\section*{Margin comments on collision-enhanced ion collection}

\paragraph{At ``the ion current is''.}
A small negative sphere of radius $a$ stands in a plasma with density $n$ of singly charged positive ions and equally many electrons. Far away the potential is zero and the ions are Maxwellian at temperature $T_i$. The number of ions collected per unit time is
\begin{equation}
I_i=\sqrt{8\pi}\,a^2 n v_{Ti}\left[1+z\tau+C\,(z\tau)^2\frac{\lambda_D}{l_i}\right],\qquad C\approx 0.1.
\label{result}
\end{equation}
Here $v_{Ti}=\sqrt{kT_i/m_i}$, $\tau=T_e/T_i$, and $z=-e\phi_s/(kT_e)>0$ measures the surface potential $\phi_s$. The screening length obeys $\lambda_D^{-2}=(ne^2/\varepsilon_0)[1/(kT_i)+1/(kT_e)]$. The length $l_i$ and the meaning of ``$\approx$'' are fixed below.

\paragraph{At ``the capture radius''.}
For $a\ll\lambda_D$, with $e^{-a/\lambda_D}$ set to one, the depth of the screened well in units of $kT_i$ is
\begin{equation}
w(r)=\frac{e|\phi(r)|}{kT_i}=z\tau\,\frac{a}{r}\,e^{-r/\lambda_D},\qquad w(a)=z\tau .
\label{well}
\end{equation}
The capture radius $R_0$ is defined by $w(R_0)=1$. With $x=R_0/\lambda_D$ this reads
\begin{equation}
x\,e^{x}=\beta,\qquad \beta=z\tau\,\frac{a}{\lambda_D}.
\label{radius}
\end{equation}
The capture premise is: an ion that collides at $r<R_0$ ends on the grain, and collisions at $r>R_0$ leave the current unchanged.

\paragraph{At ``mean free path''.}
Take an ion of mass $m_i=3.023$ amu (H$_3^+$) in a gas of mass $M=2.016$ amu (H$_2$) at 100 Pa and 300 K, with $T_i$ equal to the gas temperature. The polarisability volume $\alpha'$ of the model gas is assumed to be 0.8 \AA$^3$. The pair potential is $-D/(2r^4)$ with $D=\alpha' e^2/(4\pi\varepsilon_0)$. At relative energy $E$ and impact parameter $b$, the effective potential $Eb^2/r^2-D/(2r^4)$ has its peak $E^2b^4/(2D)$ at $r^2=D/(Eb^2)$. The pair spirals inward if $E$ exceeds the peak, so $b^2<\sqrt{2D/E}$. With reduced mass $\mu$ and $E=\mu g^2/2$, the collision frequency in a gas of density $n_g$ is
\begin{equation}
\nu=n_g\,g\,\pi\sqrt{\frac{2D}{E}}=2\pi n_g\sqrt{\frac{D}{\mu}} .
\label{langevin}
\end{equation}
The relative speed $g$ has cancelled. A free path $v/\nu$ would differ from ion to ion, so the convention here is $l_i=v_{Ti}/\nu$. The model gives $l_i=19.8$ $\mu$m. Glancing encounters that do not spiral are not counted as collisions.

\paragraph{At ``a collided ion falls onto the grain''.}
Polarisation scattering does not replace the ion by a resting one. Let the neutral be at rest and the scattering isotropic in the centre-of-mass frame. The kinetic energy then changes from $K$ to
\begin{equation}
K'=K(1-su),\qquad s=\frac{4m_iM}{(m_i+M)^2},
\label{elastic}
\end{equation}
with $u=(1-\cos\chi)/2$ uniform between 0 and 1. An ion that arrived with energy $\epsilon$ has $K=\epsilon+e|\phi|$ inside the well. It becomes bound if $K'<e|\phi|$, which for $\epsilon<sK$ has probability
\begin{equation}
P_b=1-\frac{\epsilon}{s(\epsilon+e|\phi|)} .
\label{bind}
\end{equation}
At the rim, for $\epsilon=e|\phi|=kT_i$, this is 0.479; for small $\epsilon/(e|\phi|)$ it tends to one. The capture premise replaces this gradual rise by a step at $R_0$. It also takes for granted that later collisions bring a bound ion to the grain before they free it.

\paragraph{At ``$0.1\,z^2\tau^2\lambda_D/l_i$''.}
Both derivations produce a collision term $\frac{4\pi}{3}R_0^3n\nu$. To put it into the form of (\ref{result}), insert $R_0=x\lambda_D$, $\nu=v_{Ti}/l_i$ and, from (\ref{radius}), $a=xe^x\lambda_D/(z\tau)$:
\begin{equation}
\frac{4\pi}{3}R_0^3n\nu=\sqrt{8\pi}\,a^2nv_{Ti}\,C\,(z\tau)^2\frac{\lambda_D}{l_i},\qquad
C=\frac{\sqrt{2\pi}}{3}\,x\,e^{-2x}.
\label{coefficient}
\end{equation}
So $C$ is a function of $\beta$. It rises up to $x=1/2$, where it equals 0.154, and falls beyond. At $\beta=0.1$ it is 0.0635, and at $\beta=8$ it is 0.0541. Between these values of $\beta$, the constant 0.1 therefore represents $C$ within a factor of two.

\section*{First derivation: following orbits}

\paragraph{Direct hits.}
An ion with speed $v$ far away and impact parameter $b$ grazes the grain with speed $v_a$ if $bv=av_a$ and $m_iv_a^2=m_iv^2+2z\tau kT_i$. Every smaller $b$ is taken to lead to a hit. The cross-section is
\begin{equation}
\sigma(v)=\pi a^2\left(1+\frac{2z\tau v_{Ti}^2}{v^2}\right).
\label{sigma}
\end{equation}
The Maxwellian means are $\langle v\rangle=\sqrt{8/\pi}\,v_{Ti}$ and $\langle 1/v\rangle=\sqrt{2/\pi}/v_{Ti}$. Hence
\begin{equation}
n\langle\sigma v\rangle=\sqrt{8\pi}\,a^2nv_{Ti}(1+z\tau).
\label{direct}
\end{equation}

\paragraph{Hits after a collision.}
Let ions cross the sphere $r=R_0$ on straight lines, with their distant density and velocities. An ion entering at angle $\theta$ to the inward normal has a chord $2R_0\cos\theta$ and stays for $t=2R_0\cos\theta/v$. It collides with probability $1-e^{-\nu t}$, replaced by $\nu t$. The entry rate per unit area is $n\,v\cos\theta$, averaged over speeds and weighted with $\frac12\sin\theta\,d\theta$. Therefore
\begin{equation}
I_c=4\pi R_0^2n\int_0^{\pi/2}\left\langle v\cos\theta\;\nu\,\frac{2R_0\cos\theta}{v}\right\rangle\frac{\sin\theta}{2}\,d\theta=\frac{4\pi}{3}R_0^3n\nu .
\label{chords}
\end{equation}
Fast ions enter more often and stay for a shorter time, and the two factors of $v$ cancel. With the other free path $\bar l=\langle v\rangle/\nu$, the same current is $\pi R_0^2n\langle v\rangle\cdot 4R_0/(3\bar l)$, in which $4R_0/3$ is the mean chord. Adding (\ref{direct}) and (\ref{chords}) and using (\ref{coefficient}) gives (\ref{result}).

\section*{Second derivation: a balance in phase space}

\paragraph{The balance.}
Let $f(\mathbf r,\mathbf v)$ describe ions that have entered the sphere $r=R_0$ and have not collided since. In the steady state, with force $\mathbf F$ on an ion,
\begin{equation}
\mathbf v\cdot\nabla f+\frac{\mathbf F}{m_i}\cdot\nabla_{\mathbf v}f=-\nu f .
\label{kinetic}
\end{equation}
Integrate over all velocities and over $a<r<R_0$. The force term vanishes, because $\mathbf F$ does not depend on velocity and $f$ vanishes at large speed. What remains is
\begin{equation}
J(R_0)=J(a)+\nu\int_{a<r<R_0} n_u\,d^3r ,
\label{balance}
\end{equation}
where $J(r)$ is the net inward number current of these ions and $n_u$ their density. By the capture premise the collided ions do not leave again, so $J(R_0)$ is the whole collected current. No ion is counted twice.

\paragraph{The surface term.}
Evaluate $J(a)$ without collisions. By Liouville's theorem $f$ is constant along an orbit. If every inward velocity at the surface with $m_iv^2/2>z\tau kT_i$ belongs to an orbit from far away, then there
\begin{equation}
f=\frac{n}{(2\pi v_{Ti}^2)^{3/2}}\,\exp\left(z\tau-\frac{v^2}{2v_{Ti}^2}\right),
\label{liouville}
\end{equation}
and $f=0$ for slower ions. Integrating the normal velocity over the inward hemisphere gives a factor $\pi$, and
\begin{equation}
J(a)=4\pi a^2\,\pi\int_{v_{Ti}\sqrt{2z\tau}}^{\infty}v^3f\,dv=\sqrt{8\pi}\,a^2nv_{Ti}(1+z\tau).
\label{surface}
\end{equation}
The exponential of the well depth cancels against the lower limit, and the linear factor $1+z\tau$ is left.

\paragraph{The volume term.}
Put $n_u=n$ and drop $a^3$ against $R_0^3$. The integral in (\ref{balance}) becomes $\frac{4\pi}{3}R_0^3n\nu$. With (\ref{coefficient}), the sum is again (\ref{result}). No chord or dwell time has been used.

\section*{The effect on the charge}

\paragraph{At ``lowers $z$ even when $l_i\gg a$''.}
A repelled electron of speed $v$ hits if $b^2<a^2[1-2zkT_e/(m_ev^2)]$. The Maxwellian average gives the electron current $\sqrt{8\pi}\,a^2nv_{Te}e^{-z}$ with $v_{Te}=\sqrt{kT_e/m_e}$. The grain floats where
\begin{equation}
\frac{v_{Te}}{v_{Ti}}\,e^{-z}=1+z\tau+C\,(z\tau)^2\frac{\lambda_D}{l_i}.
\label{float}
\end{equation}
The left side falls with $z$. The right side rises, since $R_0$ grows with $z$. A positive collision term therefore moves the crossing to smaller $z$.

For a model plasma assume $kT_e=3$ eV, $n=10^{10}$ cm$^{-3}$ and $a=50$ nm. Then $\lambda_D=11.9$ $\mu$m and $l_i/a=395$. Without the collision term, $z=1.51$. With $C=0.1$ it is 0.649, and with $C$ from (\ref{coefficient}) it is 0.606, less than half the collisionless value. In this last state $\beta=0.295$ and $R_0=2.78$ $\mu$m, and the collision term is 5.11 times the direct term. With $\nu=v_{Ti}/l_i$, the ratio of the collision term to the direct term is $\frac{\sqrt{2\pi}}{3}R_0^3/[a^2(1+z\tau)\,l_i]$. The relevant comparison is therefore between $l_i$ and $R_0^3/[a^2(1+z\tau)]$, not between $l_i$ and $a$.

How low must the gas pressure be for the grain to float near its collisionless potential? The figure shows the solution $z$ of (\ref{float}) against pressure without the collision term, with $C=0.1$ and with $C$ from (\ref{coefficient}), for fixed $T_i=300$ K, $kT_e=3$ eV, $n=10^{10}$ cm$^{-3}$ and $a=50$ nm. Both collisional curves approach the collisionless value at the low-pressure end and fall steadily away from it as the pressure rises, with the curve for $C$ from (\ref{coefficient}) below the one for constant $C$.

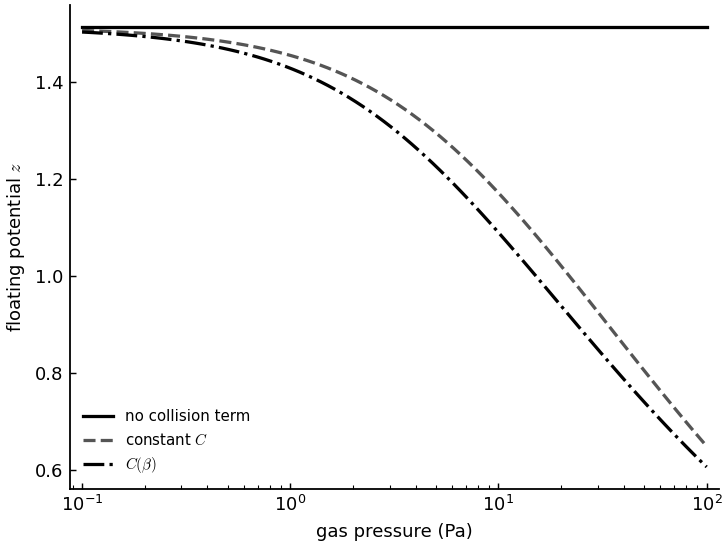

\section*{What each route assumes}

\paragraph{Both routes.}
They share the screened well (\ref{well}) with $a\ll\lambda_D$, a speed-independent $\nu$, the capture premise, and direct collection without angular-momentum barriers outside the grain.

\paragraph{The orbit route.}
It needs straight chords and $\nu t\ll1$. Since $1-e^{-y}\ge y-y^2/2$, the linear step overstates $I_c$ by at most the fraction $\frac34\sqrt{2/\pi}\,R_0/l_i$ of it, here 0.0843; the full exponential gives 0.0775. The route also counts an ion twice if it is aimed at the grain and collides first. The aimed ions are a fraction $a^2(1+z\tau)/R_0^2$ of those entering the sphere, here 0.0230.

\paragraph{The balance route.}
It needs no straight chords, but it needs the density $n_u$ and a surface current $J(a)$ not weakened by collisions. The choice $n_u=n$ is a premise. If orbits from outside fill all velocities with positive total energy, Liouville's theorem gives instead, without collisions and without the shadow of the grain,
\begin{equation}
\frac{n_u}{n}=2\sqrt{\frac{w}{\pi}}+e^{w}\,\mathrm{erfc}\sqrt w .
\label{density}
\end{equation}
This ratio is one at $w=0$ and has the positive derivative $e^w\,\mathrm{erfc}\sqrt w$. Averaged over the capture sphere of the model it is 1.78, and the collision count rises by that factor. The binding probability (\ref{bind}), which is below one, acts in the opposite direction. The coefficient in (\ref{coefficient}) includes neither effect: it belongs to the capture sphere with uniform density and certain capture.